# Why does etch product pile up parabolically over a wafer, and where does the 4 come from?

**Question**

A blanket aluminium film etches at a uniform rate in BCl₃/Cl₂ beneath a flat upper plate. The product AlCl₃ escapes from the gap by diffusing sideways to the wafer edge. How much denser is the AlCl₃ above the centre than above the edge? I get a factor $1/2$ from the flux and expect $1/4$ in the density. I also don't see what "thin gap" and "negligible convection" have to mean for the result to hold.

---

**Answer**

The density difference is

$$\boxed{\Delta n\equiv \bar n(0)-\bar n(a)=\frac{R\,n_s a^2}{4DH}}$$

Here $\bar n(r)$ is the number density of AlCl₃ averaged over the gap height, $R$ is the etch rate (film thickness removed per unit time), and $n_s$ is the number of Al atoms per unit volume of the solid film. The wafer radius is $a$, the gap height is $H$, and $D$ is the diffusion coefficient of AlCl₃ in the gas. Your $1/2$ belongs to the slope of the density. Integrating that slope over the radius supplies the second $1/2$.

## Premises

Let $z=0$ be the film surface, $z=H$ the upper plate, and $r$ the distance from the wafer axis.

1. The state is steady and axisymmetric, and the film covers the disc $0\le r\le a$.
2. Each Al atom removed leaves as one AlCl₃ molecule. The emission, in molecules per unit area and unit time, is therefore $F=Rn_s$, the same at every $r$.
3. AlCl₃ is neither created nor destroyed in the gas, and the upper plate neither absorbs nor emits it.
4. The mean free path is much shorter than $H$. Fick's law $\mathbf J=-D\nabla n$ holds with constant $D$.
5. Feed gas enters and leaves the reactor outside the gap, at $r>a$. The convective flux of AlCl₃ inside the gap is neglected; its size is derived below.
6. At the edge the height-averaged density has the value $n_a$, set by the pumping outside the gap.

## Step 1: count molecules in a disc

Take the part of the gap within radius $r$. The film beneath it emits $\pi r^2F$ molecules per unit time. By premise 3 they can leave through the cylindrical side alone, whose area is $2\pi rH$. In a steady state the two rates are equal:

$$2\pi rH\,\bar J_r(r)=\pi r^2F
\quad\Longrightarrow\quad
\bar J_r(r)=\frac{Fr}{2H},$$

where $\bar J_r$ is the height average of the outward flux. The flux grows linearly with $r$ because the emitting area grows as $r^2$ while the exit area grows as $r$.

## Step 2: turn the flux into a slope

Average the radial part of Fick's law over the height. Since $D$ is constant and the limits $0$ and $H$ do not depend on $r$, the derivative can be taken outside the average:

$$\bar J_r=-\frac{D}{H}\int_0^H\frac{\partial n}{\partial r}\,dz=-D\,\frac{d\bar n}{dr}.$$

With Step 1 this becomes

$$\frac{d\bar n}{dr}=-\frac{Fr}{2DH}.$$

This is where your $1/2$ sits. The slope vanishes at $r=0$, as symmetry about the axis requires.

## Step 3: integrate from $r$ to the edge

$$\bar n(r)-n_a=\int_r^a\frac{Fs}{2DH}\,ds=\frac{F\,(a^2-r^2)}{4DH}.$$

The profile is a parabola with its top at the centre. Setting $r=0$ and $F=Rn_s$ gives the boxed result. The edge density $n_a$ cancels from the difference, so a change in pumping that alters $n_a$ but leaves $F$, $D$ and $H$ fixed shifts the whole parabola without changing its height.

Two consequences follow from the profile. Its area-averaged excess over the edge density is

$$\frac{1}{\pi a^2}\int_0^a\frac{F(a^2-r^2)}{4DH}\,2\pi r\,dr=\frac{Fa^2}{8DH}=\frac{\Delta n}{2}.$$

Multiplying this by the gap volume $\pi a^2H$ gives the number of excess molecules. Dividing that number by the total emission rate $\pi a^2F$ gives a time

$$\tau=\frac{a^2}{8D},$$

which contains neither the etch rate nor the gap height.

## What "thin gap" does

The steps above used height averages and did not need $H\ll a$. The gap height matters when you ask about the density at the film surface itself. Under the premises, $n(r,z)$ obeys Laplace's equation with

$$-D\,\frac{\partial n}{\partial z}\bigg|_{z=0}=F,\qquad \frac{\partial n}{\partial z}\bigg|_{z=H}=0.$$

A field that satisfies all of this is

$$n(r,z)=\bar n(r)+\frac{F}{DH}\left[\frac{(H-z)^2}{2}-\frac{H^2}{6}\right].$$

To check it, note that the radial part of the Laplacian of $\bar n$ is $-F/(DH)$, while the second $z$-derivative of the bracketed term contributes $+F/(DH)$. They cancel. The $z$-derivative is $-F(H-z)/(DH)$, which gives both boundary conditions. The bracket averages to zero over the height, so $\bar n$ is indeed the height average.

This field applies when the density at the edge has the same vertical shape as the bracket. The centre-to-edge difference is then $\Delta n$ at every height. The surface density exceeds the height average by

$$n(r,0)-\bar n(r)=\frac{FH}{3D}=\frac{4H^2}{3a^2}\,\Delta n.$$

For $H\ll a$ this vertical excess is small compared with $\Delta n$, and $\bar n(r)$ serves as the density seen by the film.

## What "negligible convection" does

Even without a feed flow through the gap, the reaction draws gas inward. Let the reactant be Cl₂, with BCl₃ having no net flux in this model:

$$\mathrm{Al}+\tfrac32\,\mathrm{Cl_2}\to\mathrm{AlCl_3}.$$

For each AlCl₃ emitted, $3/2$ molecules of Cl₂ disappear, so the film is a net sink of $F/2$ gas molecules per unit area and time. Let the total gas density $n_g$ be uniform, and let $u$ be the height-averaged radial velocity defined by the net molecular flux $n_gu$. The disc balance now reads

$$2\pi rH\,n_gu=-\pi r^2\,\frac F2
\quad\Longrightarrow\quad
u=-\frac{Fr}{4n_gH}.$$

For this estimate, take the AlCl₃ density as independent of height and write $x=\bar n/n_g$ for its mole fraction. Fick's law is now relative to the velocity $u$, and the outward AlCl₃ flux must still equal $Fr/(2H)$:

$$n_gx\,u-Dn_g\frac{dx}{dr}=\frac{Fr}{2H}.$$

Inserting $u$ and collecting terms gives

$$\frac{dx}{dr}=-\frac{Fr}{4DHn_g}\,(2+x).$$

Separate the variables and integrate from the centre to the edge, where $x=x_a$:

$$\ln\frac{2+x(0)}{2+x_a}=\frac{Fa^2}{8DHn_g}=\frac{\delta}{2},
\qquad \delta\equiv\frac{\Delta n}{n_g}.$$

Hence

$$x(0)-x_a=(2+x_a)\left(e^{\delta/2}-1\right).$$

When $\delta\ll1$ and $x_a\ll1$, the right side reduces to $\delta$, which is the boxed result divided by $n_g$. With the feed outside the gap, negligible convection therefore means a small mole fraction of product.

## Numerical illustration: AlCl₃ above aluminium

Consider a model etcher with the following inputs. The assumed entries are round model parameters, so the results belong to this model.

| Quantity | Value | Status |
|---|---:|---|
| Etch rate $R$ | 1.5 nm/s | given |
| Wafer radius $a$ | 100 mm | given |
| Gap height $H$ | 20 mm | given |
| Gas pressure $p$ | 25 Pa | given |
| Gas temperature $T$ | 350 K | given |
| Al atom density $n_s$ | 6 × 10²² cm⁻³ | assumed |
| Diffusion coefficient $D$ | 250 cm²/s | assumed |
| Edge mole fraction $x_a$ | 0.02 | assumed |

**Emission.** The film releases

$F=Rn_s=$ 9.00 × 10¹⁵ cm⁻² s⁻¹.

**Density difference.** The boxed formula gives

$\Delta n=Fa^2/(4DH)=$ 4.50 × 10¹⁴ cm⁻³.

By the ideal-gas law this is a partial-pressure difference $k_BT\,\Delta n$ of 2.17 Pa. The total gas density is $n_g=p/(k_BT)=$ 5.17 × 10¹⁵ cm⁻³, so $\delta=$ 0.0870.

**Profile.** Adding the edge density $n_a=x_an_g$ gives:

| $r/a$ | $\bar n$ (cm⁻³) |
|---:|---:|
| 0 | 5.53 × 10¹⁴ |
| 1/2 | 4.41 × 10¹⁴ |
| 1 | 1.03 × 10¹⁴ |

**Checks on the premises.**

- *Diffusion.* Elementary kinetic theory gives a mean free path $\lambda=3D/\bar v$, with $\bar v=\sqrt{8k_BT/(\pi m)}$. For an AlCl₃ mass $m$ of 133.3 amu, $\lambda=$ 0.318 mm, which is less than one fiftieth of the gap height.
- *Thin gap.* The surface density exceeds the height average by 2.40 × 10¹³ cm⁻³, or 5.33 % of $\Delta n$.
- *Convection.* The formula with inward flow gives $x(0)-x_a=$ 0.0898, compared with $\delta=$ 0.0870 without it. The inward flow raises the difference by 3.23 %.

The time $\tau=a^2/(8D)$ is 50 ms. In this model, the AlCl₃ density above the wafer centre exceeds that above the edge by **4.50 × 10¹⁴ cm⁻³**, equal to 8.70 % of the total gas density.

The AlCl₃ number density, at the film surface and averaged over the gap height, is plotted against $r$ without the inward flow, for $R=$ 1.5 nm/s, $H=$ 20 mm, $D=$ 250 cm²/s and the other inputs in the table of inputs. Both curves are flat at the centre and steepest at the edge. The surface curve lies above the average by the same small amount at every radius, so the centre-to-edge difference is the same for both.

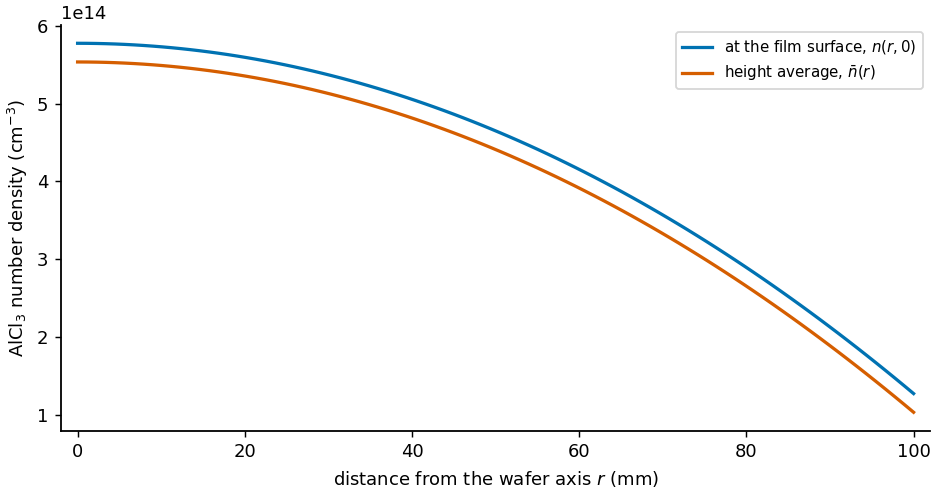

